# Oxide removal by growing voids: site density and edge speed from coverage and void-radius data

## Statement

A thermal oxide film on silicon is removed in an anneal before epitaxy. The model rests on these premises:

- Oxide leaves at the edges of voids, by Si + SiO₂ → 2 SiO with gaseous SiO. The film between voids stays intact.
- Each void is a disc that starts with zero radius. Its radius grows at a constant speed $v$, the same for all voids.
- Void centres are placed independently and uniformly over a plane much larger than a void.

Let $\theta(t)$ be the expected fraction of the area still under oxide at time $t$.

**Preexisting sites.** If $N$ sites per area all open at $t=0$,

$$\theta=\exp(-Kt^2),\qquad K=\pi N v^2 .$$

**Constant nucleation rate.** If voids open at a constant rate $I$ per time and per area of remaining oxide, starting at $t=0$,

$$\theta=\exp(-Lt^3),\qquad L=\tfrac{\pi}{3} I v^2 .$$

**Inversion.** Coverage readings $\theta_i$ at times $t_i$ have independent errors of mean zero and standard deviation $\sigma_\theta$. Times are free of error. Define

$$x_i=\ln(t_i/\mathrm{s}),\qquad y_i=\ln(-\ln\theta_i),\qquad w_i=\left(\frac{\theta_i\ln\theta_i}{\sigma_\theta}\right)^2,\qquad \bar x=\frac{\sum w_ix_i}{\sum w_i}.$$

The time exponent $n$ in $\theta=\exp(-\text{const}\cdot t^n)$ and its standard error are

$$n=\frac{\sum w_i(x_i-\bar x)\,y_i}{\sum w_i(x_i-\bar x)^2},\qquad \sigma_n=\Big[\sum w_i(x_i-\bar x)^2\Big]^{-1/2}.$$

If $n$ selects preexisting sites, then

$$\ln(K\,\mathrm{s^2})=\frac{\sum w_i(y_i-2x_i)}{\sum w_i},\qquad \frac{\sigma_K}{K}=\Big[\sum w_i\Big]^{-1/2}.$$

Coverage alone fixes the product $Nv^2$: the pairs $(N,v)$ and $(N/\lambda^2,\lambda v)$ give the same $\theta(t)$ for every $\lambda>0$. Radii $r_j$ of an isolated void at times $t_j$, with independent errors of standard deviation $\sigma_r$, separate the two parameters:

$$v=\frac{\sum r_jt_j}{\sum t_j^2},\qquad \sigma_v=\frac{\sigma_r}{\sqrt{\sum t_j^2}},\qquad N=\frac{K}{\pi v^2},\qquad \left(\frac{\sigma_N}{N}\right)^2=\left(\frac{\sigma_K}{K}\right)^2+4\left(\frac{\sigma_v}{v}\right)^2 .$$

The last formula takes the radius errors to be independent of the coverage errors. All error formulas hold to first order in the errors.

## Problem

The following readings were made for this exercise and rounded as data are. Six pieces of one oxidised wafer are annealed at the same temperature, each for a different time. On each piece the oxide fraction is read in a square field of side 1000 µm.

| Time (s) | Oxide fraction |
|---:|---:|
| 100 | 0.89 |
| 150 | 0.75 |
| 200 | 0.60 |
| 250 | 0.46 |
| 300 | 0.33 |
| 350 | 0.21 |

The standard error of each fraction is 0.01, with rounding and the finite field included.

On a seventh piece one isolated void is followed. Its radius is 2.0 µm at 100 s, 3.1 µm at 150 s and 3.9 µm at 200 s, each with a standard error of 0.1 µm.

1. Which of the two nucleation laws do the coverages select?
2. What are the edge speed and the site density, with their errors?
3. After what time does the model leave an oxide fraction of 0.0001?

## Answer

**Nucleation law.** The exponent is $n=$ 2.00 with $\sigma_n=$ 0.049. It lies within one standard error of 2, and 21 standard errors below 3. Of the two laws, the data select preexisting sites.

**Rate constant.** With the exponent set to 2, the weighted mean gives $K=$ 1.25 × 10⁻⁵ s⁻², with a relative standard error of 1.4 %. The weights and the fitted coverages are as follows.

| Time (s) | Weight $w_i$ | Reading | Fitted $\exp(-Kt_i^2)$ |
|---:|---:|---:|---:|
| 100 | 108 | 0.89 | 0.882 |
| 150 | 466 | 0.75 | 0.754 |
| 200 | 939 | 0.60 | 0.606 |
| 250 | 1280 | 0.46 | 0.457 |
| 300 | 1340 | 0.33 | 0.324 |
| 350 | 1070 | 0.21 | 0.215 |

Each fitted value differs from its reading by less than $\sigma_\theta$.

The two nucleation laws are compared with the six coverage readings, with $K$ as fitted above and $L=$ 4.96 × 10⁻⁸ s⁻³ from the weighted mean of $y_i-3x_i$. The curve for preexisting sites follows the readings throughout. The constant-rate curve is too flat at first and then too steep: it lies above the three earliest readings and below the two latest.

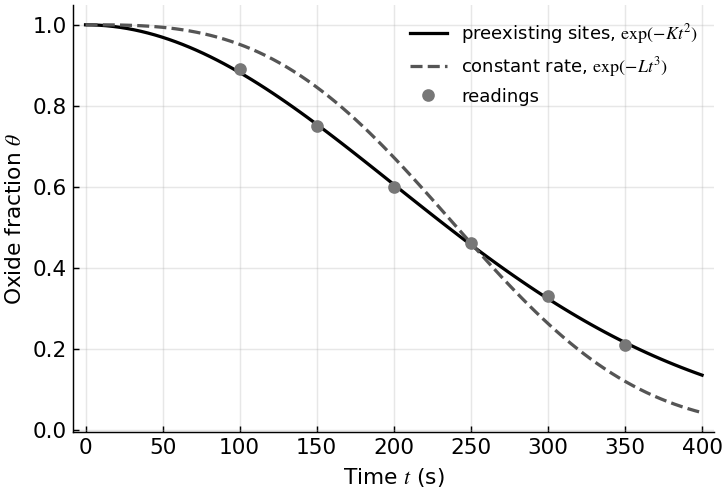

**Edge speed.** The radii give $v=$ 19.9 nm/s with $\sigma_v=$ 0.37 nm/s, a relative error of 1.9 %.

**Site density.** Division gives $N=$ 0.0100 µm⁻² with $\sigma_N=$ 4.0 × 10⁻⁴ µm⁻². This is one void site per 99.5 µm², with a standard error of 4.0 µm². The radius readings contribute 3.7 % to the relative error of $N$, and the coverages contribute 1.4 %. The two parts add in quadrature, so better radius readings reduce the larger part.

**Clearing time.** The model reaches an oxide fraction of 0.0001 at 857 s, with a standard error of 5.9 s from the error of $K$.

## Proof of the coverage laws

**Preexisting sites.** A point is still under oxide at time $t$ if no site lies within the distance $vt$. Place $NA$ sites independently in an area $A$. Each misses the disc of area $\pi v^2t^2$ around the point with probability $1-\pi v^2t^2/A$. All miss it with probability

$$\left(1-\frac{\pi v^2t^2}{A}\right)^{NA}\;\longrightarrow\;\exp(-\pi N v^2t^2)\qquad(A\to\infty).$$

This probability is the same for every point, so it equals the expected oxide fraction.

**Constant rate.** First let nucleation events fall at the rate $I$ on the whole plane, including areas already open. An event at time $s$ reaches the chosen point by time $t$ if it lies within $v(t-s)$. The expected number of such events is

$$\int_0^t I\,\pi v^2(t-s)^2\,ds=\frac{\pi}{3}Iv^2t^3 .$$

The events form a Poisson process, so the probability of none is the exponential of minus this number.

The events that fall inside open voids are fictitious, but they don't change the open area. Suppose that a void was born at $s'$ and that a fictitious event falls inside it at $s>s'$. The distance of the event from the void's centre is at most $v(s-s')$. At time $t$ a point of the fictitious disc is therefore at most

$$v(s-s')+v(t-s)=v(t-s')$$

from that centre, which is the radius of the older void. The fictitious disc stays inside it. Nucleation on the remaining oxide alone thus gives the same $\theta(t)$, and $I$ is the rate per area of remaining oxide.

## Proof of the inversion and its errors

**Straight line.** Both laws have the form $-\ln\theta=Ct^n$. A second logarithm gives $y=\ln C+n x$, with $C$ expressed in the matching power of seconds. The slope is 2 for preexisting sites and 3 for a constant rate.

**Weights.** Differentiation gives

$$\frac{dy}{d\theta}=\frac{1}{\theta\ln\theta},$$

so an error $\sigma_\theta$ in the coverage becomes an error $\sigma_\theta/|\theta\ln\theta|$ in $y$. Its inverse square is $w_i$. The weight is largest where $\ln\theta+1=0$, at $\theta=1/e$. A single reading there fixes $K$ to a relative error $e\,\sigma_\theta$, and no other single reading with the same $\sigma_\theta$ does better.

**Slope.** Minimising $\sum w_i(y_i-a-nx_i)^2$ over $a$ and $n$ gives the stated $n$. At fixed weights it is linear in the $y_i$, whose variances are $1/w_i$. Hence

$$\sigma_n^2=\frac{\sum w_i^2(x_i-\bar x)^2/w_i}{\left[\sum w_i(x_i-\bar x)^2\right]^2}=\frac{1}{\sum w_i(x_i-\bar x)^2}.$$

**Rate constant.** With $n=2$, minimising $\sum w_i(y_i-2x_i-\ln (K\,\mathrm{s^2}))^2$ gives the weighted mean. Its variance is $\sum w_i^2(1/w_i)/(\sum w_i)^2=1/\sum w_i$. For a small error, the error of $\ln K$ is the relative error of $K$.

**Weights taken from the data.** The $w_i$ contain the readings and so carry errors themselves. For error-free readings, all $y_i-2x_i$ are equal, and their weighted mean is the same for any weights. A small change of the weights therefore has no first-order effect on $\ln K$. In the same way, points on an exact line give the same slope for any weights. The two error formulas hold to first order.

**Edge speed.** In the law selected here, every isolated void has the radius $r=vt$. Minimising $\sum(r_j-vt_j)^2$ gives the stated $v$, which is linear in the $r_j$, and

$$\sigma_v^2=\frac{\sigma_r^2\sum t_j^2}{\left(\sum t_j^2\right)^2}=\frac{\sigma_r^2}{\sum t_j^2}.$$

Under the constant-rate law, a void born at $s$ has the radius $v(t-s)$. Its birth time would then be a second unknown of the radius fit.

**Site density.** From $N=K/(\pi v^2)$ follows

$$\frac{\delta N}{N}=\frac{\delta K}{K}-2\,\frac{\delta v}{v}.$$

Squaring and averaging with independent $\delta K$ and $\delta v$ gives the stated $\sigma_N$.

**Correlation of the results.** Multiplying the same relation by $\delta v/v$ and averaging gives a covariance of $-2(\sigma_v/v)^2$ between the relative errors of $N$ and $v$. Their correlation coefficient is

$$\rho=-\frac{2\,\sigma_v/v}{\sigma_N/N},$$

which is −0.937 here. Treating the two errors as independent when $Nv^2$ is formed again would give a relative error of 5.4 %, in place of the 1.4 % that the coverages establish. Predictions of coverage should therefore use $K$ and its own error.

**Clearing time.** Solving $\theta_c=\exp(-Kt_c^2)$ gives

$$t_c=\sqrt{\frac{-\ln\theta_c}{K}},\qquad \frac{\sigma_{t_c}}{t_c}=\frac12\,\frac{\sigma_K}{K}.$$

The separate values of $N$ and $v$ don't enter.

## Errors common to all readings

**Length scale.** Let every measured length be too large by the factor $1+\varepsilon$. The area fractions don't change, so $K$ stays the same. The speed becomes $(1+\varepsilon)v$ and the density becomes $N/(1+\varepsilon)^2$. Averaging more radii doesn't remove this error, since all of them carry the same factor.

**Time scale.** Let every measured time be too large by the factor $1+\varepsilon$. All $x_i$ shift by the same amount, so $n$ is unchanged. The rate constant becomes $K/(1+\varepsilon)^2$ and the speed $v/(1+\varepsilon)$. In $N=K/(\pi v^2)$ the factors cancel, and the density is unaffected.

## Error from the finite field

A field of area $A$ holds a random set of sites, so its oxide fraction scatters about $\theta$ even when the reading itself is perfect. For preexisting sites the variance obeys

$$\sigma_A^2\le\frac{\theta(1-\theta)\,\pi v^2t^2}{A}.$$

**Proof.** Write $r=vt$. Two points at distance $d$ are both under oxide if the union of their discs of radius $r$ holds no site. If the discs overlap in the area $\Omega(d)$, the union has the area $2\pi r^2-\Omega$, and the probability is $\theta^2e^{N\Omega}$. The covariance of the two points is

$$C(d)=\theta^2\left(e^{N\Omega(d)}-1\right)\ge0 .$$

The variance of the area fraction is the average of $C$ over all pairs of points in the field. Since $C$ isn't negative, extending the integral over the second point to the whole plane gives an upper bound:

$$\sigma_A^2\le\frac1A\int C\,d^2d .$$

The exponential is convex and $0\le\Omega\le\pi r^2$, so it lies below its chord:

$$e^{N\Omega}-1\le\frac{\Omega}{\pi r^2}\left(e^{N\pi r^2}-1\right)=\frac{\Omega}{\pi r^2}\left(\frac1\theta-1\right).$$

Now shift one disc over the whole plane. Each point of the fixed disc is covered for a set of shifts of area $\pi r^2$, so $\int\Omega\,d^2d=(\pi r^2)^2$. Inserting this gives

$$\sigma_A^2\le\frac{\theta^2}{A}\,\pi r^2\left(\frac1\theta-1\right)=\frac{\theta(1-\theta)\,\pi r^2}{A},$$

as stated.

With the fitted $v$ and the readings put in for $\theta$, the largest of the six bounds on $\sigma_A$ is 0.0050. This is below the given standard error of 0.01, so the size of the field is compatible with the error assigned to the coverages.